# Appendix A. Polarisability and stability of the dipole-coupled infinite chain

## A.1 Model and result

Identical sites are fixed on the $z$ axis at $z_j=jd$, with $j$ an integer. An isolated site has no permanent moments and has an isotropic static dipole polarisability $\alpha>0$. Gaussian units are used, so that the potential of a charge $q$ is $q/r$ and $\alpha$ is a volume; the SI polarisability is $4\pi\varepsilon_0$ times this volume. The dimensionless coupling is

$$\lambda=\frac{\alpha}{d^3}.$$

A uniform static external field $F$ is applied along the chain ($\parallel$) or across it ($\perp$). The polarisability per site is the mean induced dipole per site divided by this external field. The chain is called stable if, at $F=0$, the unpolarised state is a strict minimum of the energy with respect to the induced dipoles.

The result to be derived is

$$\alpha_\parallel=\frac{\alpha}{1-4\zeta(3)\lambda},\qquad \alpha_\perp=\frac{\alpha}{1+2\zeta(3)\lambda},\qquad \lambda<\lambda_c=\frac{1}{4\zeta(3)}, \tag{A1}$$

where $\zeta(s)=\sum_{n\ge1}n^{-s}$. Numerically, $\zeta(3)$ = 1.2021 and $\lambda_c$ = 0.208. For $\lambda>\lambda_c$ the infinite chain is unstable.

The coupling $\lambda$ runs from zero to just below $\lambda_c$ in the figure, which shows the two polarisabilities of Eq. (A1) in units of $\alpha$ on a logarithmic scale. Along the chain the dipoles reinforce one another, and $\alpha_\parallel$ rises ever more steeply towards its divergence at $\lambda_c$. Across the chain they oppose one another, and $\alpha_\perp$ falls only slowly, towards $2\alpha/3$.

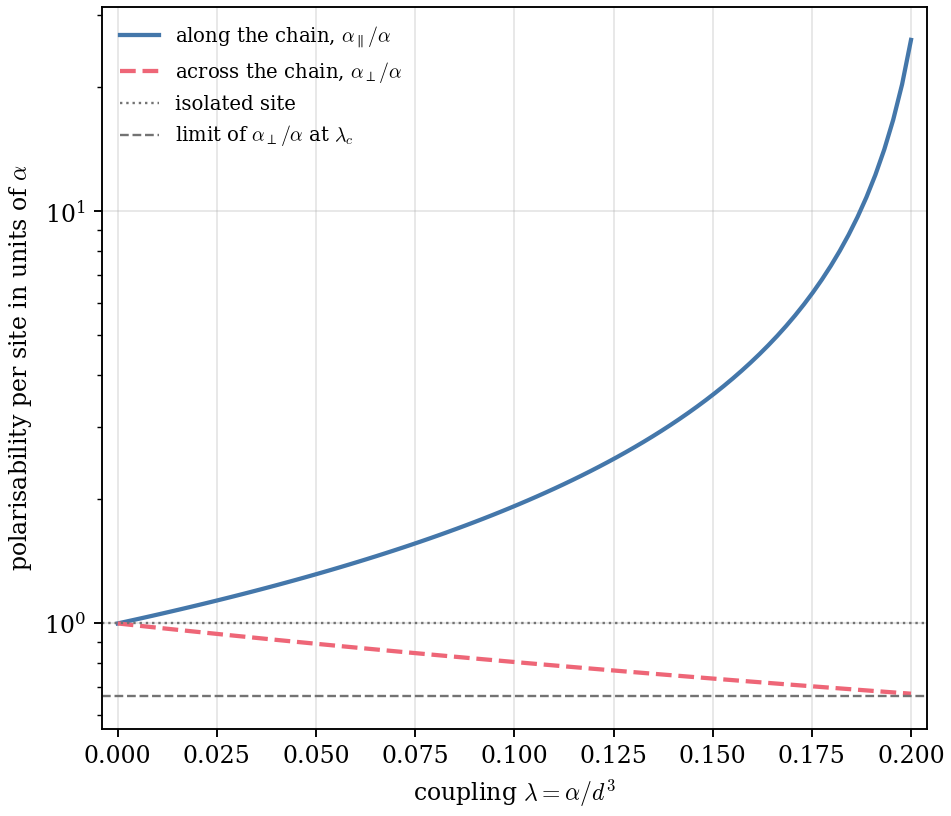

Route I solves the local-field equations of a finite open chain in real space and takes the limit of infinite length. Route II starts from Coulomb's law for elastically bound charges, finds the normal modes of the infinite chain and obtains the polarisability as a sum over states.

## A.2 Route I: local fields on a finite chain

### Equations for the dipoles

A point dipole $\mathbf p$ produces the field $[3(\mathbf p\cdot\hat{\mathbf n})\hat{\mathbf n}-\mathbf p]/r^3$ at distance $r$ in the direction $\hat{\mathbf n}$. Between sites of the chain $\hat{\mathbf n}=\pm\hat{\mathbf z}$, so the three Cartesian components decouple. A component $\mu$ produces at another site a field $g\mu/r^3$ along the same axis, with

$$g=2\quad(\parallel),\qquad g=-1\quad(\perp). \tag{A2}$$

Take $N$ sites, $i=1,\dots,N$, and one Cartesian component. Each site responds linearly to the external field plus the fields of the other sites:

$$\mu_i=\alpha\Big(F+\frac{g}{d^3}\sum_{j\ne i}\frac{\mu_j}{|i-j|^3}\Big).$$

Define the symmetric matrix $K$ by $K_{ij}=|i-j|^{-3}$ for $i\ne j$ and $K_{ii}=0$. Let $I$ be the unit matrix and $\mathbf e$ the vector whose $N$ entries are all 1. The equations become

$$M\boldsymbol\mu=\alpha F\,\mathbf e,\qquad M=I-g\lambda K. \tag{A3}$$

They are the stationarity conditions of the energy

$$U=\frac{1}{2\alpha}\,\boldsymbol\mu^{\mathsf T}M\boldsymbol\mu-F\,\mathbf e^{\mathsf T}\boldsymbol\mu, \tag{A4}$$

which consists of the work $\mu_i^2/2\alpha$ of polarising each site, the dipole–dipole energy of each pair and the coupling to the field. The chain is therefore stable when $M$ is positive definite for both values of $g$.

### Row sums

Site $i$ has $i-1$ neighbours on one side and $N-i$ on the other. The sum of row $i$ of $K$ is thus the two-sided infinite sum less two tails:

$$\sum_jK_{ij}=2\zeta(3)-\delta_i,\qquad \delta_i=\sum_{n\ge i}\frac1{n^3}+\sum_{n\ge N+1-i}\frac1{n^3}>0. \tag{A5}$$

When the $\delta_i$ are added, each of the two tails contributes the term $n^{-3}$ for $\min(n,N)$ values of $i$. Hence

$$\Delta_N\equiv\sum_{i=1}^N\delta_i=2\sum_{n\ge1}\frac{\min(n,N)}{n^3}<2\zeta(2)=\frac{\pi^2}{3}. \tag{A6}$$

The total deficit caused by the ends is bounded independently of the length.

### Stability

The entries of $K$ are non-negative, and $|\mu_i\mu_j|\le(\mu_i^2+\mu_j^2)/2$. With Eq. (A5) this gives

$$|\boldsymbol\mu^{\mathsf T}K\boldsymbol\mu|\le\sum_i\mu_i^2\sum_jK_{ij}\le2\zeta(3)\,\boldsymbol\mu^{\mathsf T}\boldsymbol\mu .$$

Every eigenvalue of $M$ is consequently at least $1-2\zeta(3)|g|\lambda$. Since $|g|\le2$, a chain of any length is stable for $\lambda<\lambda_c$.

For the converse, insert the uniform longitudinal pattern $\boldsymbol\mu=\mathbf e$, with $g=2$:

$$\frac1N\,\mathbf e^{\mathsf T}M\mathbf e=1-4\zeta(3)\lambda+\frac{2\lambda\Delta_N}{N}.$$

By Eq. (A6) the last term vanishes as $N\to\infty$. For $\lambda>\lambda_c$ the right-hand side is therefore negative in every sufficiently long chain, and $U$ decreases without bound as the amplitude of this pattern grows. The two arguments together locate the threshold of the infinite chain at $\lambda_c$.

### Response and the limit of infinite length

Let $\lambda<\lambda_c$. Equation (A5) gives the action of $M$ on the uniform vector:

$$M\mathbf e=[1-2\zeta(3)g\lambda]\,\mathbf e+g\lambda\boldsymbol\delta .$$

Write the solution of Eq. (A3) as a uniform part and a remainder,

$$\boldsymbol\mu=\alpha_gF\,\mathbf e+\mathbf w,\qquad \alpha_g=\frac{\alpha}{1-2\zeta(3)g\lambda}. \tag{A7}$$

On substitution the terms proportional to $\mathbf e$ cancel, leaving

$$\mathbf w=g\lambda K\mathbf w-g\lambda\,\alpha_gF\,\boldsymbol\delta .$$

Take absolute values and sum over the sites, with $\|\mathbf w\|=\sum_i|w_i|$. The column sums of $K$ equal its row sums and are below $2\zeta(3)$, so

$$\|\mathbf w\|\le2\zeta(3)|g|\lambda\,\|\mathbf w\|+|g|\lambda\,\alpha_g|F|\,\Delta_N .$$

The polarisability per site of the finite chain, $\bar\alpha_N=\mathbf e^{\mathsf T}\boldsymbol\mu/(NF)$, differs from $\alpha_g$ by at most $\|\mathbf w\|/(N|F|)$. Solving the inequality for $\|\mathbf w\|$ and using Eq. (A6) yields

$$\left|\frac{\bar\alpha_N}{\alpha_g}-1\right|\le\frac{\pi^2|g|\lambda}{3N\,[1-2\zeta(3)|g|\lambda]}. \tag{A8}$$

Thus $\bar\alpha_N\to\alpha_g$ as $N\to\infty$. Setting $g=2$ and $g=-1$ in Eq. (A7) gives the two polarisabilities of Eq. (A1).

## A.3 Route II: normal modes of bound charges

### Harmonic Hamiltonian

Represent each site by a Drude oscillator: a fixed charge $+q$ and a mobile charge $-q$ of mass $m$, displaced from it by $\mathbf u_j$. Within a site the charges interact through the potential $m\omega_0^2u_j^2/2$. In a static field the restoring force balances the electric force at a dipole $q^2F/(m\omega_0^2)$, so the parameters are tied to $\alpha$ by

$$\alpha=\frac{q^2}{m\omega_0^2}. \tag{A9}$$

Charges on different sites interact by Coulomb's law. For sites $j$ and $l$, separated by $\mathbf R=(l-j)d\,\hat{\mathbf z}$, the four pairs of charges give

$$V_{jl}=q^2\left[\frac1{|\mathbf R|}-\frac1{|\mathbf R+\mathbf u_l|}-\frac1{|\mathbf R-\mathbf u_j|}+\frac1{|\mathbf R+\mathbf u_l-\mathbf u_j|}\right].$$

Expand in the displacements, and let $T$ be the matrix of second derivatives of $1/r$ at $\mathbf R$. The terms of order zero and one cancel. In second order the terms quadratic in a single displacement cancel as well, and there remains

$$V_{jl}=-q^2\,\mathbf u_j^{\mathsf T}T\,\mathbf u_l .$$

The harmonic model is defined by keeping this order.

To evaluate $T$ in a form that can be summed over the lattice, use the Lipschitz integral for the Coulomb potential. With $\rho^2=x^2+y^2$ and $z\ne0$,

$$\frac1r=\int_0^\infty e^{-\kappa|z|}J_0(\kappa\rho)\,d\kappa .$$

The Bessel function has the expansion $J_0(\kappa\rho)=1-\kappa^2\rho^2/4+\dots$. On the axis, two derivatives with respect to $z$ therefore bring down $\kappa^2$, two with respect to $x$ or $y$ bring down $-\kappa^2/2$, and the mixed derivatives vanish. Putting $\kappa=t/d$, the diagonal elements for sites $n$ spacings apart are

$$T_n=\frac{g}{2d^3}\int_0^\infty t^2e^{-|n|t}\,dt, \tag{A10}$$

with $g=2$ along the chain and $g=-1$ across it. The factors of Eq. (A2) have here been obtained from the potential of point charges.

### Dispersion relation

Each Cartesian component obeys

$$m\ddot u_j=-m\omega_0^2u_j+q^2\sum_{n\ne0}T_n\,u_{j+n}.$$

By translational symmetry the solutions are Bloch waves $u_j\propto e^{i(j\theta-\Omega\tau)}$, where $\tau$ is the time and $-\pi<\theta\le\pi$. The sum over $n$ converges absolutely and may be taken under the integral of Eq. (A10), where it is a geometric series:

$$\sum_{n\ge1}e^{-nt}\cos n\theta=\frac{e^t\cos\theta-1}{e^{2t}-2e^t\cos\theta+1}\equiv f(t,\theta).$$

With Eq. (A9) the frequencies follow as

$$\Omega_g^2(\theta)=\omega_0^2\,[1-g\lambda G(\theta)],\qquad G(\theta)=\int_0^\infty t^2f(t,\theta)\,dt. \tag{A11}$$

There is one longitudinal branch and a doubly degenerate transverse branch.

### Soft mode

For $t>0$,

$$\frac{\partial f}{\partial(\cos\theta)}=\frac{e^t\,(e^{2t}-1)}{(e^{2t}-2e^t\cos\theta+1)^2}>0,$$

so the even function $G$ decreases monotonically from $\theta=0$ to $\theta=\pi$. At these two points it reduces to the Bose and Fermi integrals

$$G(0)=\int_0^\infty\frac{t^2\,dt}{e^t-1}=2\zeta(3),\qquad G(\pi)=-\int_0^\infty\frac{t^2\,dt}{e^t+1}=-\frac32\zeta(3). \tag{A12}$$

The longitudinal branch is thus lowest at $\theta=0$, where all dipoles are parallel. The transverse branch is lowest at $\theta=\pi$, where they alternate. The two minima are

$$\Omega_\parallel^2(0)=\omega_0^2\,[1-4\zeta(3)\lambda],\qquad \Omega_\perp^2(\pi)=\omega_0^2\Big[1-\frac32\zeta(3)\lambda\Big]. \tag{A13}$$

The first vanishes at $\lambda_c$ and the second at $8\lambda_c/3$ = 0.555. All frequencies are therefore real and positive for $\lambda<\lambda_c$, and the first mode to become unstable is the uniform longitudinal one. Above $\lambda_c$ its amplitude grows exponentially at the rate $\omega_0\sqrt{\lambda/\lambda_c-1}$.

### Sum over states

Let $\lambda<\lambda_c$ and impose the periodicity $u_{j+N}=u_j$ on the infinite straight chain, which selects $\theta$ in multiples of $2\pi/N$. An orthogonal transformation to real normal coordinates turns the Hamiltonian of one period into a sum of independent oscillators of mass $m$ with the frequencies (A11).

The uniform coordinate is $Q=N^{-1/2}\sum_ju_j$, with the sum taken over one period. The dipole of that period is

$$D=-q\sum_ju_j=-q\sqrt N\,Q,$$

and the field adds $-FD$ to the Hamiltonian. Since $D$ is proportional to $Q$, it connects the ground state to a single excited state, that with one quantum in the uniform mode. The excitation energy is $\hbar\Omega_g(0)$, and the oscillator matrix element gives

$$|\langle1|D|0\rangle|^2=\frac{Nq^2\hbar}{2m\Omega_g(0)}.$$

Equating the second-order energy shift to $-N\alpha_gF^2/2$ defines the polarisability per site:

$$\alpha_g=\frac2N\,\frac{|\langle1|D|0\rangle|^2}{\hbar\Omega_g(0)}=\frac{q^2}{m\Omega_g^2(0)}=\frac{\alpha}{1-g\lambda G(0)}. \tag{A14}$$

This is independent of $N$ and of $\hbar$. With $G(0)=2\zeta(3)$ it is again Eq. (A1). The divergence of $\alpha_\parallel$ at $\lambda_c$ is the vanishing of the frequency of the mode that carries the longitudinal dipole.

## A.4 Equally spaced hydrogen atoms

Atomic units are used in this section, with lengths in bohr ($a_0$). For a non-relativistic hydrogen atom with a fixed nucleus and Hamiltonian $H_0$, the ground state is $\psi_0=e^{-r}/\sqrt\pi$ with energy $-1/2$. A field along $z$ adds the perturbation $Fz$. The first-order equation $(H_0+\tfrac12)\psi_1=-Fz\psi_0$ is solved by $\psi_1=-Fz(1+r/2)\psi_0$. With $\langle r^2\rangle=3$ and $\langle r^3\rangle=15/2$, the second-order energy is

$$\langle\psi_0|Fz|\psi_1\rangle=-\frac{F^2}{3}\Big(\langle r^2\rangle+\frac12\langle r^3\rangle\Big)=-\frac94F^2,$$

so that $\alpha=\tfrac92a_0^3$.

Assume that each atom of the chain acts as a point site with this free-atom polarisability at every spacing. The numbers below belong to that model and follow from Eqs. (A1) and (A13).

| $d/a_0$ | $\lambda$ | $\alpha_\parallel/a_0^3$ | $\alpha_\perp/a_0^3$ | $\alpha_\parallel/\alpha_\perp$ | $\Omega_\parallel(0)/\omega_0$ |
|---|---|---|---|---|---|
| 3 | 0.167 | 22.7 | 3.21 | 7.05 | 0.446 |
| 4 | 0.0703 | 6.80 | 3.85 | 1.77 | 0.814 |
| 5 | 0.0360 | 5.44 | 4.14 | 1.31 | 0.909 |
| 6 | 0.0208 | 5.00 | 4.29 | 1.17 | 0.949 |

The critical spacing is $d_c=[4\zeta(3)\alpha]^{1/3}$ = 2.79 bohr. All tabulated spacings exceed it, so the model chain is stable throughout this range.

For an open chain of 30 sites at $d$ = 4 bohr, direct solution of Eq. (A3) gives $\bar\alpha_N$ = 6.66 $a_0^3$ along the chain and 3.88 $a_0^3$ across it. These differ from the infinite-chain values by 2.0% and 0.69%, within the respective bounds of 2.3% and 0.93% set by Eq. (A8).

## A.5 What each route assumes

**Shared premises.** The sites are identical, collinear, equally spaced and held fixed. Each remains neutral, so no charge passes between sites. The one-site response is isotropic and independent of $d$. The interaction is electrostatic, unretarded and undamped, and it acts in vacuum between all pairs. The applied field is uniform and static.

**Route I** assumes that each site is a point dipole responding linearly to the field at its centre. It needs the single site property $\alpha$ and no dynamics. The infinite chain is defined as the limit of open chains, and uniform polarisation is not presupposed: Eq. (A8) proves that the mean dipole tends to the uniform value. Stability is decided by the sign of the quadratic form (A4).

**Route II** assumes a mechanism for the response, namely one isotropic harmonic oscillator per site, and truncates the Coulomb energy at second order in the displacements. It assumes translational symmetry and periodic boundary conditions from the outset, so it contains no ends. Stability is decided by the signs of the squared frequencies. The parameters $q$, $m$ and $\omega_0$ enter the static result through the single combination (A9).

**Relation between the routes.** The integral in Eq. (A10) equals $2/|n|^3$. With $\mu_j=-qu_j$, the harmonic potential energy of Route II therefore has the same one-site and pair terms as Eq. (A4), and because $m>0$ the two stability criteria coincide. The agreement of Eqs. (A7) and (A14) shows that open and periodic boundaries give the same polarisability per site in the infinite chain.

**Range of validity.** Under these premises both polarisabilities in Eq. (A1) describe a stable equilibrium for $\lambda<\lambda_c$. As $\lambda$ approaches $\lambda_c$ from below, $\alpha_\parallel$ diverges while $\alpha_\perp$ tends to $2\alpha/3$. The expression for $\alpha_\perp$ remains finite beyond $\lambda_c$, but the state it describes is then a saddle point of the energy, unstable against longitudinal polarisation.